\section{Phase error of a vector-sum phase shifter with gain imbalance}

A vector-sum phase shifter splits a signal of angular frequency $\omega$ into an in-phase (I) path and a quadrature (Q) path, multiplies the two parts by real weights of either sign, and adds them. To request the phase $\theta$, called the setting or intended angle, the I weight is set to $\cos\theta$ and the Q weight to $\sin\theta$. We take the time dependence $e^{j\omega t}$, so that a positive phase is a lead. The circuit is assumed to be linear, the weights take their nominal values, and the transmission of each path, apart from its weight, does not depend on the setting. Divided by its value at $\theta=0$, the output is then
\begin{equation}
V(\theta)=\cos\theta+jw\sin\theta,\qquad w=g\,e^{j\eta}.
\label{eq:model}
\end{equation}
Here $g>0$ is the amplitude gain of the Q path divided by that of the I path. The phase separation of the paths is $\pi/2+\eta$, where the quadrature error $\eta$ obeys $|\eta|<\pi/2$. The phase error is the principal value
\begin{equation}
\delta(\theta)=\arg\left[V(\theta)\,e^{-j\theta}\right],
\label{eq:deltadef}
\end{equation}
and $\theta$ ranges over the full circle. Angles in formulas are in radians. Problems 1 to 3 take $\eta=0$.

\subsection*{Problem 1. The error at a given setting}

For $\eta=0$ and $g>1$, find the output amplitude and the phase error as functions of $\theta$. Show that the first quadrant contains the largest magnitude of the error.

\paragraph{Solution.}
The output $V=\cos\theta+jg\sin\theta$ traces an ellipse with semi-axes $1$ and $g$, and its amplitude obeys
\begin{equation}
|V|^2=\cos^2\theta+g^2\sin^2\theta .
\label{eq:amp}
\end{equation}
Removing the intended phase gives
\begin{equation}
Ve^{-j\theta}=\cos^2\theta+g\sin^2\theta+j(g-1)\sin\theta\cos\theta .
\end{equation}
The real part is positive, so $|\delta|<\pi/2$ and the tangent determines $\delta$:
\begin{equation}
\tan\delta=\frac{(g-1)\sin\theta\cos\theta}{\cos^2\theta+g\sin^2\theta}
=\frac{(g-1)\,t}{1+gt^2},\qquad t=\tan\theta .
\label{eq:tandelta}
\end{equation}
The error vanishes at the multiples of $\pi/2$, where one of the weights is zero. It is positive in the first and third quadrants and negative in the second and fourth, so the output is turned toward the axis of the stronger path. Equation~\eqref{eq:tandelta} also gives $\delta(-\theta)=-\delta(\theta)$ and $\delta(\theta+\pi)=\delta(\theta)$. Every nonzero value of $|\delta|$ therefore occurs in $0<\theta<\pi/2$.

\subsection*{Problem 2. The worst setting}

(a) For $\eta=0$ and $g>1$, find the largest phase error $d$ and the settings at which it occurs. (b) Find the output phase and amplitude there. (c) Repeat part (a) when the I path is the stronger by the same factor.

\paragraph{Solution.}
(a) In the first quadrant $t>0$, and by Eq.~\eqref{eq:tandelta} the error is largest where $(1+gt^2)/t$ is smallest. Completing the square,
\begin{equation}
\frac{1+gt^2}{t}=2\sqrt g+\frac{(1-\sqrt g\,t)^2}{t}.
\end{equation}
The last term is non-negative and vanishes at $t=1/\sqrt g$. Hence
\begin{equation}
\tan d=\frac{g-1}{2\sqrt g}.
\label{eq:tand}
\end{equation}
Since $(g-1)^2+4g=(g+1)^2$, a right triangle with legs $g-1$ and $2\sqrt g$ has the hypotenuse $g+1$. The worst error and the intended angle $\theta_*$ at which it is reached are thus
\begin{equation}
\boxed{\;\sin d=\frac{g-1}{g+1},\qquad \theta_*=\arctan\frac{1}{\sqrt g}\;}
\label{eq:main}
\end{equation}
By the symmetries of Problem 1, the error is $+d$ at $\theta_*$ and $\theta_*+\pi$, and $-d$ at $-\theta_*$ and $\pi-\theta_*$.

(b) The output phase $\varphi=\theta+\delta$ obeys $\tan\varphi=g\tan\theta$. At the worst setting $\tan\varphi_*=\sqrt g=1/\tan\theta_*$, so $\theta_*+\varphi_*=\pi/2$. Together with $\varphi_*-\theta_*=d$ this gives
\begin{equation}
\theta_*=\frac{\pi}{4}-\frac d2,\qquad \varphi_*=\frac{\pi}{4}+\frac d2 .
\label{eq:sym}
\end{equation}
The intended and the delivered phase lie symmetrically about the diagonal. Inserting $\cos^2\theta_*=g/(g+1)$ and $\sin^2\theta_*=1/(g+1)$ into Eq.~\eqref{eq:amp} gives $|V|=\sqrt g$, the geometric mean of the smallest and largest amplitudes.

(c) A positive factor does not change a phase, so the output may now be written $g\cos\theta+j\sin\theta$ with $g>1$. With $\theta'=\pi/2-\theta$, and an overbar for complex conjugation,
\begin{equation}
g\cos\theta+j\sin\theta=j\,\overline{\left(\cos\theta'+jg\sin\theta'\right)} .
\end{equation}
Its phase is $\pi/2-\theta'-\delta(\theta')=\theta-\delta(\pi/2-\theta)$, where $\delta$ is the function of Eq.~\eqref{eq:tandelta}. The worst error has the same magnitude $d$. In the first quadrant it is negative and occurs at $\pi/2-\theta_*=\arctan\sqrt g$.

\subsection*{Problem 3. Imbalance in decibels and a tolerance}

(a) Express $d$ through the imbalance $A=20\log_{10}g$ in decibels, and find a linear upper bound. (b) A shifter with $n$ bits has $2^n$ equally spaced settings. For $n=6$, find an imbalance up to which the error stays within half a step.

\paragraph{Solution.}
(a) Put $u=\ln g=A\ln 10/20$. Dividing the numerator and denominator in Eq.~\eqref{eq:main} by $\sqrt g=e^{u/2}$ gives
\begin{equation}
\sin d=\tanh\frac u2 .
\end{equation}
Then $\cos d=1/\cosh(u/2)$, and differentiation yields
\begin{equation}
\frac{\partial d}{\partial u}=\frac{1}{2\cosh(u/2)},\qquad
d=\frac u2-\frac{u^3}{48}+O(u^5).
\end{equation}
The slope is below $1/2$ for $u>0$ and $d$ vanishes at $u=0$, so $d<u/2$. This bound amounts to $3.30^\circ$ per decibel. The table compares it with Eq.~\eqref{eq:main}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$A$ (dB) & $g$ & $\theta_*$ (deg) & $d$ (deg) & $u/2$ (deg)\\
\hline
0.5 & 1.059 & 44.18 & 1.649 & 1.649\\
1.0 & 1.122 & 43.35 & 3.296 & 3.298\\
3.0 & 1.413 & 40.08 & 9.846 & 9.895\\
6.0 & 1.995 & 35.30 & 19.407 & 19.789\\
\hline
\end{tabular}
\end{center}

(b) Half a step is $d_{\max}=\pi/2^n$. Because $d$ increases with $g$, inverting Eq.~\eqref{eq:main} turns the condition $d\le d_{\max}$ into
\begin{equation}
g\le G,\qquad G=\frac{1+\sin d_{\max}}{1-\sin d_{\max}} .
\label{eq:G}
\end{equation}
The discrete settings are a subset of the circle, so this condition is sufficient for them. For $n=6$ we have $d_{\max}=2.81^\circ$ and $G=1.103$, an imbalance of $0.853$~dB.

\subsection*{Problem 4. Gain imbalance together with a quadrature error}

For $g>1$ and $|\eta|<\pi/2$, write the output as the sum of two counter-rotating phasors and find the range of $\delta$. Recover Eq.~\eqref{eq:main}, and show that $d$ is a lower bound on the worst error when $\eta\ne0$, even if a constant phase is subtracted from all outputs.

\paragraph{Solution.}
Writing the cosine and sine in Eq.~\eqref{eq:model} as exponentials gives
\begin{equation}
V=\frac{1+w}{2}\,e^{j\theta}+\frac{1-w}{2}\,e^{-j\theta},
\end{equation}
and therefore
\begin{equation}
Ve^{-j\theta}=\frac{1+w}{2}\left[1+\rho\,e^{j(\beta-2\theta)}\right],\qquad
\rho\,e^{j\beta}=\frac{1-w}{1+w}.
\label{eq:circle}
\end{equation}
The modulus $\rho$ follows from
\begin{equation}
\rho^2=\frac{1+g^2-2g\cos\eta}{1+g^2+2g\cos\eta},
\label{eq:rho}
\end{equation}
and is less than $1$ because $\cos\eta>0$. The angle $\beta$ is that of $(1-w)(1+\bar w)=-(g^2-1+2jg\sin\eta)$, so
\begin{equation}
\beta=\pi+\kappa,\qquad \kappa=\arctan\frac{2g\sin\eta}{g^2-1}.
\end{equation}
The prefactor in Eq.~\eqref{eq:circle} contributes a phase that is the same for all settings,
\begin{equation}
\delta_0=\arg(1+w)=\arctan\frac{g\sin\eta}{1+g\cos\eta}.
\label{eq:offset}
\end{equation}
The bracket traces a circle of radius $\rho$ about the point $1$, and the origin lies outside this circle. The phase of the bracket is extreme where the ray from the origin is tangent to the circle. There the ray, the radius and the unit segment from the origin to the centre form a right triangle whose hypotenuse is the unit segment. The error thus fills the interval
\begin{equation}
\delta_0-D\le\delta\le\delta_0+D,\qquad \sin D=\rho .
\label{eq:range}
\end{equation}
At the upper tangent point the radius makes the angle $\pi/2+D$ with the positive real axis. Setting $\beta-2\theta=\pi/2+D$ locates the maximum of $\delta$ at
\begin{equation}
\theta_+=\frac{\pi}{4}-\frac D2+\frac{\kappa}{2}.
\label{eq:thetaplus}
\end{equation}
For $\eta=0$ we have $\delta_0=\kappa=0$ and $\rho=(g-1)/(g+1)$, which reproduces Eqs.~\eqref{eq:main} and \eqref{eq:sym}.

With the phase referred to the setting $\theta=0$, as in Eq.~\eqref{eq:deltadef}, the worst error is $|\delta_0|+D$. Subtracting a constant shifts the interval~\eqref{eq:range} without changing its width. The best constant is its midpoint $\delta_0$, which leaves the worst error $D$. From $\tan^2D=\rho^2/(1-\rho^2)$ and Eqs.~\eqref{eq:rho} and \eqref{eq:tand},
\begin{equation}
\tan^2D=\frac{(g-1)^2+4g\sin^2(\eta/2)}{4g\cos\eta}
=\frac{\tan^2d+\sin^2(\eta/2)}{\cos\eta}.
\label{eq:Dd}
\end{equation}
A nonzero $\eta$ raises the numerator and lowers the denominator of the last fraction, so $D>d$.

\subsection*{Problem 5. A branch-line coupler as the splitter}

Four lossless, dispersionless transmission lines form a ring with ideal junctions at ports 1, 2, 3 and 4, numbered in order around the ring. The arms 1--2 and 4--3 have the characteristic impedance $Z_0/\sqrt2$, and the arms 1--4 and 2--3 have $Z_0$. Each arm is a quarter wavelength long at the frequency $f_0$, so its electrical length at the frequency $f$ is
\begin{equation}
\psi=\frac{\pi}{2}\,\frac{f}{f_0},\qquad 0<f<2f_0 .
\end{equation}
All ports are terminated in $Z_0$ at every setting, and port 1 is driven. Port 2 feeds the I path and port 3 feeds the Q path. The Q path contains a fixed sign inversion, and the two paths are otherwise identical. Find $w$ as a function of $\psi$.

\paragraph{Solution.}
In terms of the scattering parameters of the coupler, Eq.~\eqref{eq:model} requires $jw=-S_{31}/S_{21}$. We normalise impedances to $Z_0$ and abbreviate
\begin{equation}
c=\cos\psi,\qquad s=\sin\psi,\qquad z=\frac1{\sqrt2},\qquad k=\frac{1+z}{z}=1+\sqrt2 .
\end{equation}
A unit wave into port 1 is half the sum of an even excitation, with unit waves of equal sign into ports 1 and 4, and an odd excitation, with opposite signs. The symmetry plane cuts the arms 1--4 and 2--3 at their midpoints. It acts as an open circuit for the even excitation and as a short circuit for the odd one. Each half of the ring is then a line of impedance $z$ with a stub of length $\psi/2$ at either end. The stub admittance is $jy$, with
\begin{equation}
y_e=\tan\frac\psi2,\qquad y_o=-\cot\frac\psi2
\end{equation}
in the two cases. The chain matrix of the half circuit is
\begin{equation}
\begin{pmatrix}1&0\\ jy&1\end{pmatrix}
\begin{pmatrix}c&jzs\\ js/z&c\end{pmatrix}
\begin{pmatrix}1&0\\ jy&1\end{pmatrix}.
\end{equation}
Between unit terminations its transmission coefficient is $2/N$, where $N$ is the sum of the four elements of the product:
\begin{equation}
N=2c-2yzs+j\left[\left(z+\frac1z\right)s+2yc-y^2zs\right].
\label{eq:N}
\end{equation}
Superposing the two excitations gives
\begin{equation}
S_{21}=\frac1{N_e}+\frac1{N_o},\qquad S_{31}=\frac1{N_e}-\frac1{N_o},\qquad
jw=\frac{N_e-N_o}{N_e+N_o}.
\label{eq:S}
\end{equation}
The half-angle formulas give $y_e-y_o=2/s$ and $y_e+y_o=-2c/s$. It follows that $y_e^2-y_o^2=-4c/s^2$ and $y_e^2+y_o^2=2+4c^2/s^2$. Using also $1/z=2z$, we obtain
\begin{align}
N_e-N_o&=-\frac{4z}{s}\,(s-jkc),\\
N_e+N_o&=\frac{4jz}{s}\,(s^2-kc^2-jkcs).
\end{align}
Their ratio gives
\begin{equation}
w=\frac{s-jkc}{\Delta},\qquad \Delta=s^2-kc^2-jkcs .
\label{eq:w}
\end{equation}
At $f=f_0$ we have $c=0$ and $s=1$, so $w=1$ and the phase error vanishes at every setting.

\subsection*{Problem 6. The coupler away from its centre frequency}

(a) Find $g$ and $\eta$ for the coupler of Problem 5, and decide which path is the stronger. (b) Find $D$ in closed form. (c) Show that Eq.~\eqref{eq:main} gives the leading term of the worst error for small detuning.

\paragraph{Solution.}
(a) The constant $k$ obeys $k^2=2k+1$. With $s^2=1-c^2$, the squared moduli in Eq.~\eqref{eq:w} reduce to $|s-jkc|^2=1+2kc^2$ and $|\Delta|^2=s^2+k^2c^4$. Hence
\begin{equation}
g^2=\frac{1+2kc^2}{s^2+k^2c^4}=1+\frac{k^2c^2s^2}{s^2+k^2c^4}.
\label{eq:gcoupler}
\end{equation}
Thus $g>1$ for $f\ne f_0$ in the range $0<f<2f_0$: the Q path is the stronger on both sides of the centre. The phase of $w$ is that of
\begin{equation}
(s-jkc)\,\bar\Delta=s(1+kc^2)+jk^2c^3 .
\end{equation}
The real part is positive, so $|\eta|<\pi/2$ and
\begin{equation}
\tan\eta=\frac{k^2c^3}{s(1+kc^2)} .
\label{eq:etacoupler}
\end{equation}
Reflecting $f$ about $f_0$ reverses $c$ and leaves $s$ unchanged. It therefore preserves $g$ and reverses $\eta$.

(b) With $c^2=(1-s)(1+s)$, Eq.~\eqref{eq:w} gives
\begin{align}
(1-w)\Delta&=-(1-s)\left[s+k(1+s)-jkc\right],\\
(1+w)\Delta&=(1+s)\left[s-k(1-s)-jkc\right].
\end{align}
Because $k+1=\sqrt2\,k$, the squared moduli of the two brackets are $k^2(\sqrt2+s)^2$ and $k^2(\sqrt2-s)^2$. Therefore
\begin{equation}
\sin D=\frac{(1-s)(\sqrt2+s)}{(1+s)(\sqrt2-s)},\qquad
\frac{1+\sin D}{1-\sin D}=k\left(\frac{\sqrt2}{s}-s\right).
\label{eq:Dcoupler}
\end{equation}
The right side of the second equation grows as $s$ falls from $1$. So $D$ increases with $|f-f_0|$, and in a band centred on $f_0$ it is largest at the edges.

(c) Define the detuning $x=(\pi/2)(1-f/f_0)$, so that $c=\sin x$ and $s=\cos x$. Equations~\eqref{eq:gcoupler} and \eqref{eq:etacoupler} expand to
\begin{equation}
g=1+\frac{k^2x^2}{2}+O(x^4),\qquad \eta=k^2x^3+O(x^5),
\end{equation}
and Eqs.~\eqref{eq:main} and \eqref{eq:offset} then give
\begin{equation}
d=\frac{k^2x^2}{4}+O(x^4),\qquad \delta_0=\frac{k^2x^3}{2}+O(x^5).
\end{equation}
By Eq.~\eqref{eq:Dd}, $\tan^2D-\tan^2d=k^4x^6/4+O(x^8)$. Dividing by $\tan D+\tan d=k^2x^2/2+O(x^4)$ yields
\begin{equation}
D-d=\frac{k^2x^4}{2}+O(x^6).
\end{equation}
The gain imbalance produces an error of second order in the detuning. The quadrature error adds a common offset of third order and widens the interval about that offset in fourth order. The ratio $(|\delta_0|+D)/d$ thus tends to $1$ as $x\to0$.

\subsection*{Problem 7. A GaAs shifter at the edge of its band}

A shifter with 6 bits on GaAs is fed by the coupler of Problem 5. The centre frequency is $f_0=20$~GHz, and the band runs from 18 to 22~GHz. Model the arms as quasi-static coplanar lines, made of perfect conductors of zero thickness on a GaAs half-space with vacuum above. Assume that the substrate is lossless and that its relative permittivity over the band equals the compiled static value $\varepsilon_r=12.87$ (Rakita 2019). The results are those of this model.

(a) Find the length of the arms. (b) At the band edges, find the gain ratio, the worst phase error that it causes with the paths in quadrature, and the setting at which this error occurs. (c) Include the quadrature error of the coupler and compare with half a step. (d) Find the widest band in which the worst error stays within half a step when the common offset is subtracted at each frequency.

\paragraph{Solution.}
(a) Without the substrate, the electrostatic potential of the line is symmetric about the plane of the conductors, so the normal field vanishes in the slots. The same potential therefore satisfies the interface conditions when the lower half-space is filled with dielectric. The lower half of the capacitance is multiplied by $\varepsilon_r$, while the inductance is unchanged for a substrate taken as nonmagnetic. The effective permittivity is
\begin{equation}
\varepsilon_{\mathrm{eff}}=\frac{\varepsilon_r+1}{2}=6.935,
\end{equation}
whatever the strip and slot widths. With $c_0$ the speed of light in vacuum, all four arms have the length
\begin{equation}
\ell=\frac{c_0}{4f_0\sqrt{\varepsilon_{\mathrm{eff}}}}=1.42\ \mathrm{mm}.
\end{equation}
Once $\ell$ is chosen in this way, $\psi$ and hence the phase errors depend on frequency through $f/f_0$ alone.

(b) At the lower edge $\psi=81.0^\circ$, so $c=0.1564$ and $s=0.9877$. Equations~\eqref{eq:N} and \eqref{eq:S} give $|S_{21}|=0.6592$ and $|S_{31}|=0.7044$. Their ratio agrees with Eq.~\eqref{eq:gcoupler}:
\begin{equation}
g=1.0687,\qquad A=0.577\ \mathrm{dB}.
\end{equation}
By Problem 6 the same values hold at the upper edge, and the Q path is the stronger at both. If a phase correction $-\eta$ in the Q path restores quadrature without changing $g$, Eq.~\eqref{eq:main} applies and gives
\begin{equation}
\sin d=0.0332,\qquad d=1.90^\circ,\qquad \theta_*=44.05^\circ .
\end{equation}
At this setting the shifter delivers the phase $\varphi_*=45.95^\circ$.

(c) Without that correction, Eq.~\eqref{eq:etacoupler} gives $\eta=1.22^\circ$ at the lower edge. Equations~\eqref{eq:offset} and \eqref{eq:Dcoupler} then yield
\begin{equation}
\delta_0=0.63^\circ,\qquad D=2.00^\circ .
\end{equation}
The error ranges from $-1.37^\circ$ to $2.63^\circ$, and by Eq.~\eqref{eq:thetaplus} its maximum lies at $\theta_+=52.9^\circ$. At the upper edge $w$ is replaced by $\bar w$, which turns $\delta(\theta)$ into $-\delta(-\theta)$. The worst error there has the same magnitude, is negative, and occurs at $-\theta_+$.

Referred to the setting $\theta=0$, the worst error at either edge is $|\delta_0|+D=2.63^\circ$, which is below the half step of $2.81^\circ$. With the common offset subtracted it is $D$, which exceeds the gain-imbalance value $d$ by $0.10^\circ$.

(d) By Eqs.~\eqref{eq:G} and \eqref{eq:Dcoupler}, the condition $D\le d_{\max}$ reads $k(\sqrt2/s-s)\le G$, or $s^2+(G/k)s-\sqrt2\ge0$. For $s>0$ this means
\begin{equation}
s\ge s_{\min}=\frac12\left(\sqrt{\frac{G^2}{k^2}+4\sqrt2}-\frac Gk\right)=0.9825.
\end{equation}
Since $s=\cos x$, the allowed detuning is
\begin{equation}
\frac{|f-f_0|}{f_0}\le\frac2\pi\arccos s_{\min}=0.119.
\end{equation}
The allowed band runs from 17.61 to 22.39~GHz and contains the specified one. Within the specified band, the worst error about the common offset is reached at the edges and equals $2.00^\circ$; restoring quadrature there lowers it to the limit set by the gain imbalance, $d=\arcsin[(g-1)/(g+1)]=1.90^\circ$.

The worst phase error is plotted against frequency for $f_0=20$~GHz in three forms: referred to the setting $\theta=0$, with the common offset subtracted, and for the gain imbalance alone. All three grow quadratically near $f_0$, and $D$ stays close above $d$ throughout the specified band. The offset lifts $|\delta_0|+D$ to the half step of $2.81^\circ$ just outside the band edges, whereas $D$ reaches it only at 17.61 and 22.39~GHz.

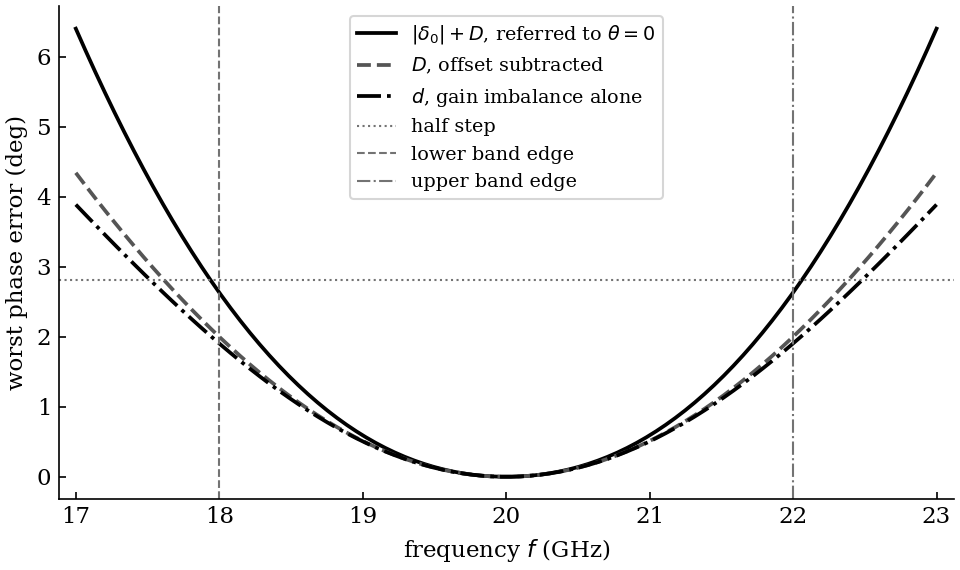

